Dear colleague,

A hot-wall tube held at one temperature deposits less polysilicon at its outlet than at its inlet, because the silane is consumed on the way. A rising temperature can cancel this loss. The eight problems below derive the required profile and apply it to a model tube near 620 °C.

The premises are these. The tube runs in steady state at constant total pressure P, and the gas moves in plug flow: it is uniform over each cross-section, and axial diffusion is left out. The coordinate z runs from the inlet, z = 0, to the end of the load, z = L, and s = z/L. Wafers and walls together offer a deposition area a per unit length, the same everywhere, and have the local temperature T(z). Silane is consumed by the surface reaction

SiH₄(gas) → Si(solid) + 2 H₂(gas)

and by nothing else. Its rate per unit area, in moles per area and time, is

r = k(T) p, with k(T) = A exp(−Eₐ/(RT)).

Here p is the silane partial pressure, A and Eₐ > 0 are constants, Eₐ is a molar energy, R is the gas constant, T is absolute and ln is the natural logarithm. For a fixed run time and film density, thickness is proportional to r, so uniform thickness means uniform r.

PROBLEM 1. What the gas has left

Let F(z) be the molar flow of silane, F₀ its inlet value and x = 1 − F/F₀ the conversion reached at z. The feed has silane mole fraction y₀, and the rest is an inert carrier. Find the equation for x and express p through x. What remains for a dilute feed?

Solution. Between z and z + dz the surface takes up a r dz moles of silane per unit time. Hence dF/dz = −a r, and with F = F₀(1 − x)

dx/ds = a L r/F₀.   (1)

For the partial pressure, count one mole of feed. It brings y₀ moles of silane and 1 − y₀ moles of carrier. At conversion x there remain y₀(1 − x) moles of silane, and 2y₀x moles of hydrogen have appeared. The total is

y₀(1 − x) + (1 − y₀) + 2y₀x = 1 + y₀x.

The partial pressure is the mole fraction times P. With p₀ = y₀P,

p = p₀ (1 − x)/(1 + y₀x).   (2)

In the dilute limit y₀ → 0, taken at fixed p₀, this becomes

p = p₀(1 − x).   (3)

The gas temperature does not appear in (2) or (3). Heating the gas at constant pressure lowers its density, but leaves its mole fractions alone. Since the rate law is written with p, the temperature acts on r through k alone. Problems 2 to 7 use the dilute form (3), and Problem 8 returns to (2).

PROBLEM 2. Growth along a tube with any temperature profile

Let T₀ be the inlet temperature and g(s) = k(T(s))/k(T₀). Find the growth rate relative to its inlet value, ρ(s) = r(s)/r(0). Then evaluate it for a tube at one temperature.

Solution. Define the dimensionless number

D = a L k(T₀) p₀/F₀.

It is the silane uptake that the whole load would have at inlet conditions, divided by the silane supply. Equations (1) and (3) give

dx/ds = D g(s)(1 − x), x(0) = 0.

Separation of variables yields ln(1 − x) = −D G(s), where G(s) is the integral of g from 0 to s. Since ρ = g(1 − x),

ρ(s) = g(s) exp(−D G(s)).   (4)

At one temperature g = 1 and G = s, so that

ρ(s) = exp(−D s) = 1 − x(s).

The growth rate falls by the same fraction as the silane. If an isothermal tube converts the fraction X of its silane, its last wafer receives the fraction 1 − X of the first wafer's thickness.

This also shows what a larger flow can do for you. At fixed p₀ and T₀, D is inversely proportional to F₀, so more flow evens out the film, but it lowers the conversion 1 − exp(−D) as well. A temperature profile offers a way to keep the conversion.

PROBLEM 3. The rate constant that uniform growth demands

Require ρ(s) = 1 along the whole load, with final conversion X < 1. How must x and k vary, and what does this demand of the feed?

Solution. If r keeps its inlet value k(T₀)p₀, the right side of (1) is the constant D. Therefore x = D s, and the value at s = 1 gives

D = X, that is F₀ = a L k(T₀) p₀/X.   (5)

The conversion rises linearly, x = X s, and the partial pressure falls linearly, p = p₀(1 − X s). A constant product k p then requires

k(T(s))/k(T₀) = 1/(1 − X s).   (6)

Conversely, let (5) and (6) hold. Then g = 1/(1 − X s), and its integral is G = −ln(1 − X s)/X. Equation (4) gives

ρ = (1 − X s)⁻¹ exp(ln(1 − X s)) = 1.

So (5) and (6) together are necessary and sufficient for uniform growth within the premises. There are two conditions, one on the furnace and one on the flow controller. The number X that you program into the furnace has to be the conversion that the feed delivers. Problem 6 shows the result when it is not.

PROBLEM 4. The temperature profile

Turn (6) into a temperature profile. When does it exist, and where is it steepest?

Solution. Take the logarithm of (6) and insert the Arrhenius law:

(Eₐ/R)(1/T₀ − 1/T) = −ln(1 − X s).

Solving for 1/T gives

1/T(z) = 1/T₀ + (R/Eₐ) ln(1 − X z/L).   (7)

The logarithm is negative for z > 0. Hence 1/T falls and T rises towards the outlet, as it must if a faster reaction is to make up for missing silane. With the dimensionless number ε = RT₀/Eₐ the same profile reads

T(s) = T₀/[1 + ε ln(1 − X s)].   (8)

A finite positive temperature requires a positive denominator up to s = 1, which means

X < 1 − exp(−Eₐ/(RT₀)).

The reason lies in the Arrhenius law: k(T) stays below A at every finite temperature, so k(T)/k(T₀) stays below exp(Eₐ/(RT₀)), while (6) asks for 1/(1 − X) at the outlet.

Differentiating (7) gives the slope

dT/dz = (RT²/Eₐ) X/[L(1 − X z/L)].   (9)

Both T² and 1/(1 − X z/L) grow with z. The profile therefore bends upwards, is steepest at the outlet, and lies below the straight line that joins its end points.

PROBLEM 5. The total rise

Find ΔT = T(L) − T₀ and expand it for small X at fixed ε.

Solution. Put Λ = −ln(1 − X). From (8),

ΔT = T₀ εΛ/(1 − εΛ).   (10)

The expansion Λ = X + X²/2 + … and the geometric series εΛ + ε²Λ² + … give

ΔT = T₀ ε [X + (1/2 + ε)X² + …].   (11)

The leading term is

ΔT ≈ RT₀² X/Eₐ.   (12)

You can read (12) directly. A small temperature change δT raises k by the relative amount EₐδT/(RT₀²), and this has to match the relative loss X of silane.

The sign of the error is also fixed. For 0 < X < 1 we have Λ > X, and for 0 < εΛ < 1 we have 1/(1 − εΛ) > 1. Both inequalities push (10) above (12), so the short formula underestimates the rise whenever the profile exists.

PROBLEM 6. Right profile, wrong flow or wrong activation energy

The furnace follows (7), designed for X and Eₐ. Find ρ(s) in two cases.
(a) The total flow is φ times the design value, at unchanged composition, pressure and temperatures.
(b) The flow satisfies D = X, but the true activation energy is mEₐ with m ≠ 1.

Solution. (a) The feed F₀ is multiplied by φ, so D = X/φ. The profile still gives g = 1/(1 − X s) and G = −ln(1 − X s)/X. Equation (4) becomes

ρ(s) = (1 − X s)^(1/φ − 1).   (13)

With too little flow, φ < 1, the exponent is positive and the film thins towards the outlet. With too much flow it thickens. The conversion at the outlet is 1 − (1 − X)^(1/φ).

(b) The profile fixes 1/T₀ − 1/T, and the true activation energy multiplies this difference by m times the design factor. Thus g = (1 − X s)^(−m), and integration gives

X G(s) = [1 − (1 − X s)^(1 − m)]/(1 − m).

With D = X, equation (4) yields

ρ(s) = (1 − X s)^(−m) exp{−[1 − (1 − X s)^(1 − m)]/(1 − m)}.   (14)

To first order in X, ln g = mXs and X G = Xs, so

ln ρ = −(1 − m)X s.

If the true activation energy is smaller than the design value, the heating speeds up the reaction too little, and to this order the film thins towards the outlet. The error in Eₐ enters multiplied by X, so a design with small conversion forgives more.

PROBLEM 7. A straight ramp instead of the curve

Suppose your furnace produces a linear ramp from T₀ to the correct outlet temperature T₀ + ΔT, with ΔT from (10) and D = X. How uniform is the film, to second order in X at fixed ε?

Solution. Write T = T₀(1 + τs) with τ = ΔT/T₀. The Arrhenius law gives

ln g = (1/ε) τs/(1 + τs).   (15)

By (11), τ = εX + ε(1/2 + ε)X² + …. To second order,

ln g = (τs − τ²s²)/ε = Xs + (1/2 + ε)X²s − εX²s².

In the exponent of (4), G is multiplied by X, so g is needed to first order there: g = 1 + Xs, hence

X G = Xs + X²s²/2.

Subtracting, the first-order terms cancel and

ln ρ = (1/2 + ε)X² s(1 − s).   (16)

The film is thickest in the middle, by the relative amount (1/2 + ε)X²/4 to this order. That agrees with Problem 4: the straight line runs above the curve between the shared end points, so the middle of the load is too hot. The isothermal tube has a deviation of first order in X, and the ramp reduces it to second order.

PROBLEM 8. Silane polysilicon near 620 °C

A tube has a load length of 100 cm and an inlet temperature of 620 °C. It is to convert 20 percent of a dilute silane feed and grow a uniform film. Take an assumed activation energy of 160 kJ/mol. The results are those of this model, and a fitted Eₐ for your own process goes into the same formulas.
(a) Give the temperature profile, the total rise and the end slopes.
(b) Compare with an isothermal tube of the same conversion and with the straight ramp.
(c) Find the effect of a flow at 0.9 times the design value, and separately of a true activation energy at 0.9 times the assumed one.
(d) How does the rise change if the feed is not dilute?

Solution. (a) The inlet temperature is T₀ = (620 + 273.15) K = 893.15 K, so ε = RT₀/Eₐ = 0.0464. At the outlet εΛ = 0.0104, which is below 1, so the profile exists. Equations (6) and (8) give the following settings.

Inlet, z = 0: k/k(T₀) = 1, T = 620.0 °C
z = 25 cm: k/k(T₀) = 1.053, T = 622.1 °C
z = 50 cm: k/k(T₀) = 1.111, T = 624.4 °C
z = 75 cm: k/k(T₀) = 1.176, T = 626.8 °C
Outlet, z = 100 cm: k/k(T₀) = 1.250, T = 629.3 °C

The total rise from (10) is 9.35 K. The short formula (12) gives 8.29 K, which is lower, as Problem 5 requires. By (9) the slope grows from 8.29 K/m at the inlet to 10.6 K/m at the outlet. The feed has to satisfy (5), so that the outlet conversion is indeed 20 percent.

Temperature T from (7) is plotted against the position z for the design conversion X = 0.2 and three larger ones, with the inlet at 620 °C, a load length of 100 cm, Eₐ = 160 kJ/mol and a dilute feed. The profile for X = 0.2 is almost straight, while a higher conversion demands a larger rise and a stronger upward bend towards the outlet.

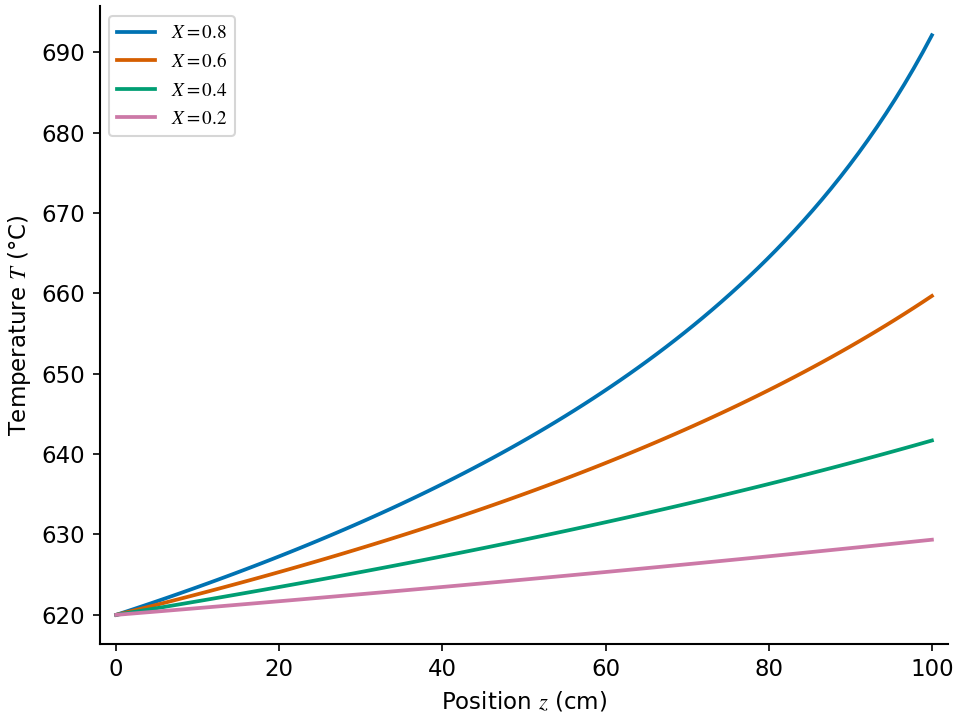

(b) In an isothermal tube with the same conversion, the last wafer is 20 percent thinner than the first. For the straight ramp, insert (15) into (4) and integrate numerically. The film in the middle is 0.63 percent thicker than at the inlet, and at the outlet it is 0.10 percent thinner. The second-order formula (16) gives 0.55 percent for the middle and zero for the outlet. In this model both deviations of the ramp are smaller than a tenth of the isothermal tube's thickness loss at the last wafer, and the curve (7) gives a uniform film.

(c) At the reduced flow, (13) makes the last wafer 2.4 percent thinner than the first, and the conversion becomes 22.0 percent. With the lower activation energy and the design condition D = X, (14) makes the last wafer 2.0 percent thinner.

(d) Uniform growth still means x = X s and D = X, because (1) does not involve the dilution. With (2) in place of (3), a constant product k p requires

k(T(s))/k(T₀) = (1 + y₀X s)/(1 − X s),

and the profile becomes

1/T(z) = 1/T₀ + (R/Eₐ) ln[(1 − X z/L)/(1 + y₀X z/L)].   (17)

The hydrogen released by the reaction dilutes the remaining silane further, so more heating is needed. For a feed with a silane mole fraction of 0.05 the total rise is 9.77 K, and for undiluted silane, y₀ = 1, it is 17.1 K. In the limit y₀ → 0, (17) returns to (7) and the rise to the 9.35 K of part (a).